Dear colleague,

An axial field along [111] splits the cubic $t_{2g}$ triplet and also mixes it with $e_g$. The two effects have separate parameters, $v$ and $v'$, and one wrong assignment of orbitals spoils both.

## Model and conventions

Take a model high-spin $d^6$ ion, Fe$^{2+}$, on the metal site of an octahedrally coordinated two-dimensional channel layer. Five electrons of one spin form a spherical half-filled shell; the sixth feels the ligand field as a single $d$ electron. Spin–orbit coupling is left out.

The site symmetry is $D_{3d}$, with $z$ along the threefold axis, which is a [111] axis of the regular octahedron. Six equal negative point charges lie at distance $R$, outside the $d$ density. Three have polar angle $\theta$ and azimuths 0°, 120° and 240°; the other three are their inversion images. The states $|m\rangle$ have $l=2$ and Condon–Shortley phases, and $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$.

Measured from the mean energy of $t_{2g}$, the parameters are defined by

- $a_{1g}$ at $2v/3$,
- $e_g^\pi$, the pair from $t_{2g}$, at $-v/3$,
- $e_g^\sigma$, the cubic $e_g$ pair, at $\Delta$,
- $v'=\langle e_g^\pi|V|e_g^\sigma\rangle$.

$D_{3d}$ thus adds two parameters, $v$ and $v'$, to the cubic $\Delta$.

## Wrong attempt: its answer is false

Consider the second-rank part of the field, $B_{20}C_{20}$. It is diagonal in $m$:

$$\langle m|B_{20}C_{20}|m\rangle=\frac{2-m^2}{7}B_{20}.$$

"The cubic $e_g$ pair is $|{\pm2}\rangle$. The triplet $t_{2g}$ is therefore $|0\rangle$ and $|{\pm1}\rangle$." The splitting would follow as

$$v=\frac{2}{7}B_{20}-\frac{1}{7}B_{20}=\frac{B_{20}}{7},\qquad v'=0\qquad\text{(wrong)}.$$

## The symptom

The mean energy of the supposed triplet has moved by

$$\frac13\left(\frac27+\frac17+\frac17\right)B_{20}=\frac{4}{21}B_{20}.$$

A second-rank field cannot do this to a true $t_{2g}$ set. Cubic rotations map $t_{2g}$ onto itself, so the trace of the field over $t_{2g}$ is the same for an axis along any of the four body diagonals $\mathbf n_i$. But

$$\sum_{i=1}^{4}\left[3(\mathbf n_i\cdot\mathbf r)^2-r^2\right]=0,$$

so four equal traces add to zero, and each one vanishes.

## The faulty line

The fault is "The cubic $e_g$ pair is $|{\pm2}\rangle$." Here $m$ is counted about [111]. A rotation by 120° about that axis gives $|2\rangle$ and $|{-1}\rangle$ the same phase factor, and likewise $|{-2}\rangle$ and $|1\rangle$. Threefold symmetry permits their mixing, and the cubic field carries it out, as follows.

## Mended derivation

Write $c=\cos\theta$, $s=\sin\theta$ and, for ligand charge $-Ze$,

$$G_k=\frac{Ze^2\langle r^k\rangle}{4\pi\varepsilon_0R^{k+1}}.$$

Between $d$ orbitals ranks 0, 2 and 4 survive, and rank 0 is a common shift. Summing over the six charges leaves

$$B_{20}=3G_2(3c^2-1),\qquad B_{40}=\frac34G_4(35c^4-30c^2+3),$$

and the terms with $q=\pm3$. Since $\sum_jC_{4,\pm3}(j)=\mp\frac{3\sqrt{35}}2s^3c$ and $\langle{\pm2}|C_{4,\pm3}|{\mp1}\rangle=-\sqrt{35}/21$, these give

$$\langle2|V|{-1}\rangle=W,\qquad\langle{-2}|V|1\rangle=-W,\qquad W=\frac52G_4s^3c.$$

The diagonal elements are

$$E_0=\frac27(B_{20}+B_{40}),\quad E_{\pm1}=\frac{B_{20}}7-\frac{4B_{40}}{21},\quad E_{\pm2}=-\frac{2B_{20}}7+\frac{B_{40}}{21}.$$

**The cubic orbitals.** The regular octahedron has $c^2=1/3$, or $\theta=$ 54.74°. There $B_{20}=0$ and $E_0=-2G_4/3$. In the basis $|2\rangle,|{-1}\rangle$ the field is

$$\frac{G_4}{9}\begin{pmatrix}-1&5\sqrt2\\5\sqrt2&4\end{pmatrix},$$

with eigenvalues $-2G_4/3$ and $G_4$. The lower one equals $E_0$ and completes the triplet. Its vector, and that of the upper level, are

$$|\pi\rangle=\sqrt{\tfrac23}\,|2\rangle-\sqrt{\tfrac13}\,|{-1}\rangle,\qquad|\sigma\rangle=\sqrt{\tfrac13}\,|2\rangle+\sqrt{\tfrac23}\,|{-1}\rangle.$$

The partners are $\sqrt{2/3}\,|{-2}\rangle+\sqrt{1/3}\,|1\rangle$ and $\sqrt{1/3}\,|{-2}\rangle-\sqrt{2/3}\,|1\rangle$. So $|{\pm2}\rangle$ belongs with weight 2/3 to $t_{2g}$ and with weight 1/3 to $e_g$.

**The trigonal parameters.** Keep these orbitals and let $\theta$ differ from the regular angle. Then

$$v=E_0-\frac{2E_2+E_1}{3}+\frac{2\sqrt2}{3}W,\qquad v'=\frac{\sqrt2}{3}(E_2-E_1)+\frac W3.$$

Inserting the energies gives

$$\boxed{v=\frac37B_{20}+\frac{20}{63}B_{40}+\frac{2\sqrt2}3W}$$

$$\boxed{v'=-\frac{\sqrt2}7B_{20}+\frac{5\sqrt2}{63}B_{40}+\frac W3}$$

and $\Delta=-\frac5{27}B_{40}+\frac{10\sqrt2}9W$. At the regular angle $v=v'=0$ and $\Delta=5G_4/3$. The sign of $v'$ belongs to the orbital phases above; reversing $|\sigma\rangle$ and its partner reverses it.

The second-rank part of $v$ is $3B_{20}/7$, three times the wrong answer. Its part of $v'$ is $-\sqrt2B_{20}/7$, where the wrong answer had zero. The mean shift of $t_{2g}$ due to $B_{20}$ is now $\frac13(\frac27-\frac17-\frac17)B_{20}=0$, so the symptom is gone.

## Size of the error in the channel layer

Let the model layer have an assumed angle $\theta=$ 57° and assumed field strengths $G_2=$ 1.5 eV and $G_4=$ 0.6 eV, treated as independent parameters. These give $B_{20}=$ −495 meV and $\Delta=$ 0.992 eV.

For these values $a_{1g}$ is the lowest level, and the sixth electron occupies it. Its first excitation leads to the lower $e_g$ pair, at the energy

$$g=\frac12\left[\Delta-\frac v3-\sqrt{\left(\Delta+\frac v3\right)^2+4v'^2}\right]-\frac{2v}3.$$

To isolate the slip, the fourth-rank terms are kept correct in both columns.

| Quantity (meV) | With the slip | Mended |
|---|---:|---:|
| $v$, second-rank part | −70.8 | −212 |
| $v'$, second-rank part | 0 | 100 |
| $v$, total | −19.2 | −161 |
| $v'$, total | 18.2 | 118 |
| Excitation energy $g$ | 18.8 | 146 |

The slip changes $v$ by $-2B_{20}/7=$ 142 meV and $v'$ by $\sqrt2B_{20}/7=$ −100 meV. It lowers the predicted excitation energy by 127 meV. The parameter $v$ sets the splitting within $t_{2g}$, and $v'$ pushes the two $e_g$ pairs apart.

The plot below shows $g$ as $\theta$ increases from the regular angle, with $G_2=$ 1.5 eV and $G_4=$ 0.6 eV held fixed and the fourth-rank terms again correct in both curves. Both curves start from zero at the regular octahedron, but the mended one rises much more steeply, so the slip hides most of the excitation energy at the model layer's angle and the gap widens with further distortion.

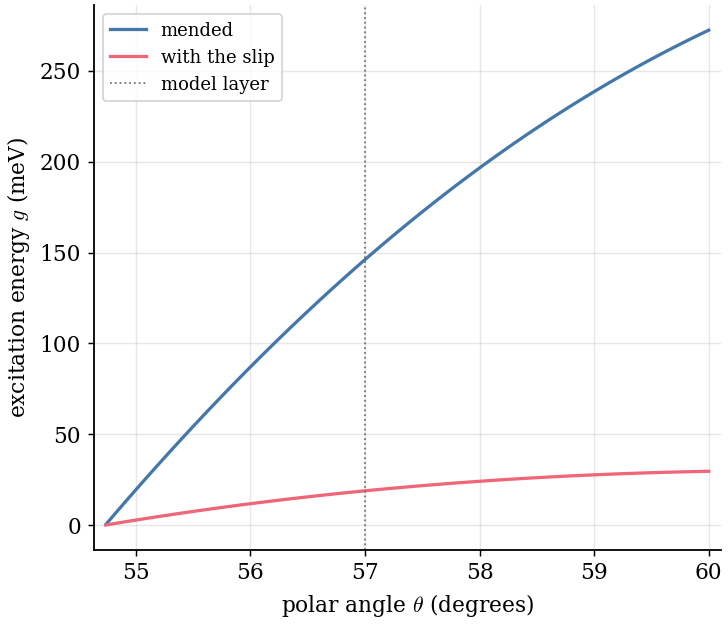

